One colleague sends light through a molecular crystal and measures its refractive index. Another uses photoemission to find how much less energy it takes to ionize a molecule in the crystal than in the gas. Both are probing the same thing: how readily the surrounding electrons polarize. Let's turn one result into the other, using a model molecule in a spherical cavity of radius $R$, surrounded by a continuum with electronic dielectric constant $\varepsilon$.

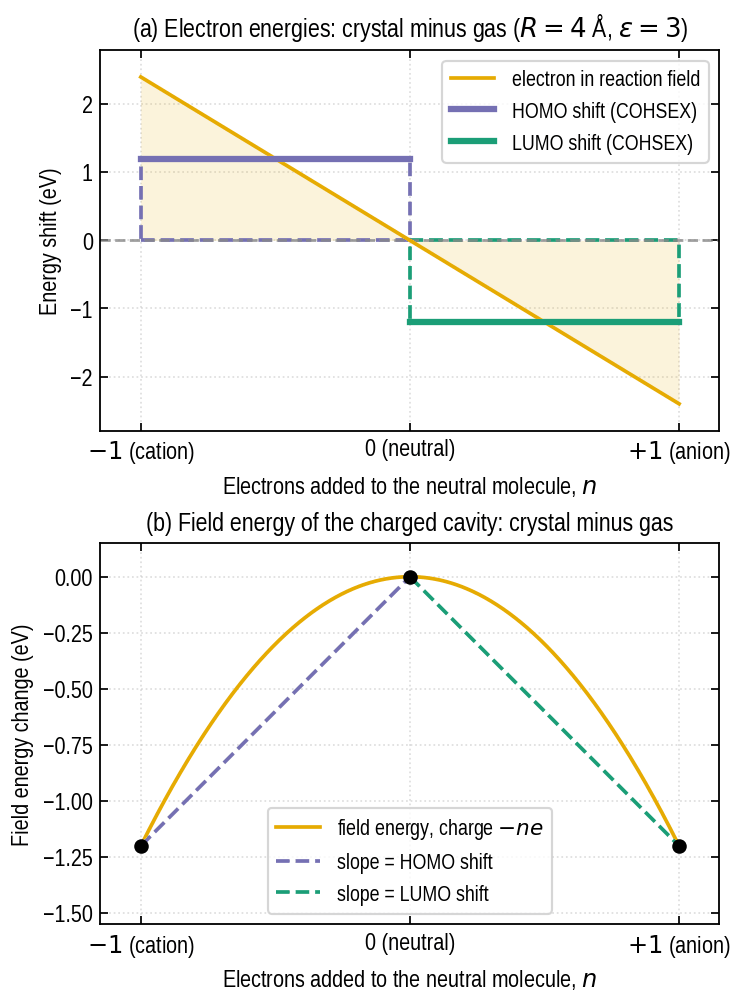

Start at the bottom, on the black dot in the middle. Photoemission removes one whole electron, so we go to the left-hand dot. The drop is the energy the crystal gives back by polarizing around the cation, and the ionization energy falls by that amount.

Now look up at the violet bar. It comes from a different route, an approximate electron self-energy called COHSEX, yet its height matches the drop. The yellow line shows why. The reaction field grows as the charge builds up, so the shaded triangle has the same area as the dashed violet rectangle.

Next, bring in the light. With a perfectly conducting surrounding, the bar would reach $14.4\ \text{eV Å}/(2R)$, which is 1.8 eV for $R=4$ Å. Read the bar's actual height and divide by 1.8 eV. That fraction is $1-1/\varepsilon$. It gives $\varepsilon=3$, and so a refractive index of $\sqrt{3}\approx1.7$, for light too fast for the nuclei to follow and well below electronic absorption.

What about the radius, which the continuum model leaves to you? Make the cavity 10% larger. From the same index, the predicted shift falls by about 9%. From the same bar height, the inferred index rises by about 12%. So neither direction escapes the choice. But if your colleagues have measured both quantities, they can settle it: only one radius makes the two results agree, and here it is 4 Å. For a real crystal, you must still account for band broadening and any surface dipole before comparing.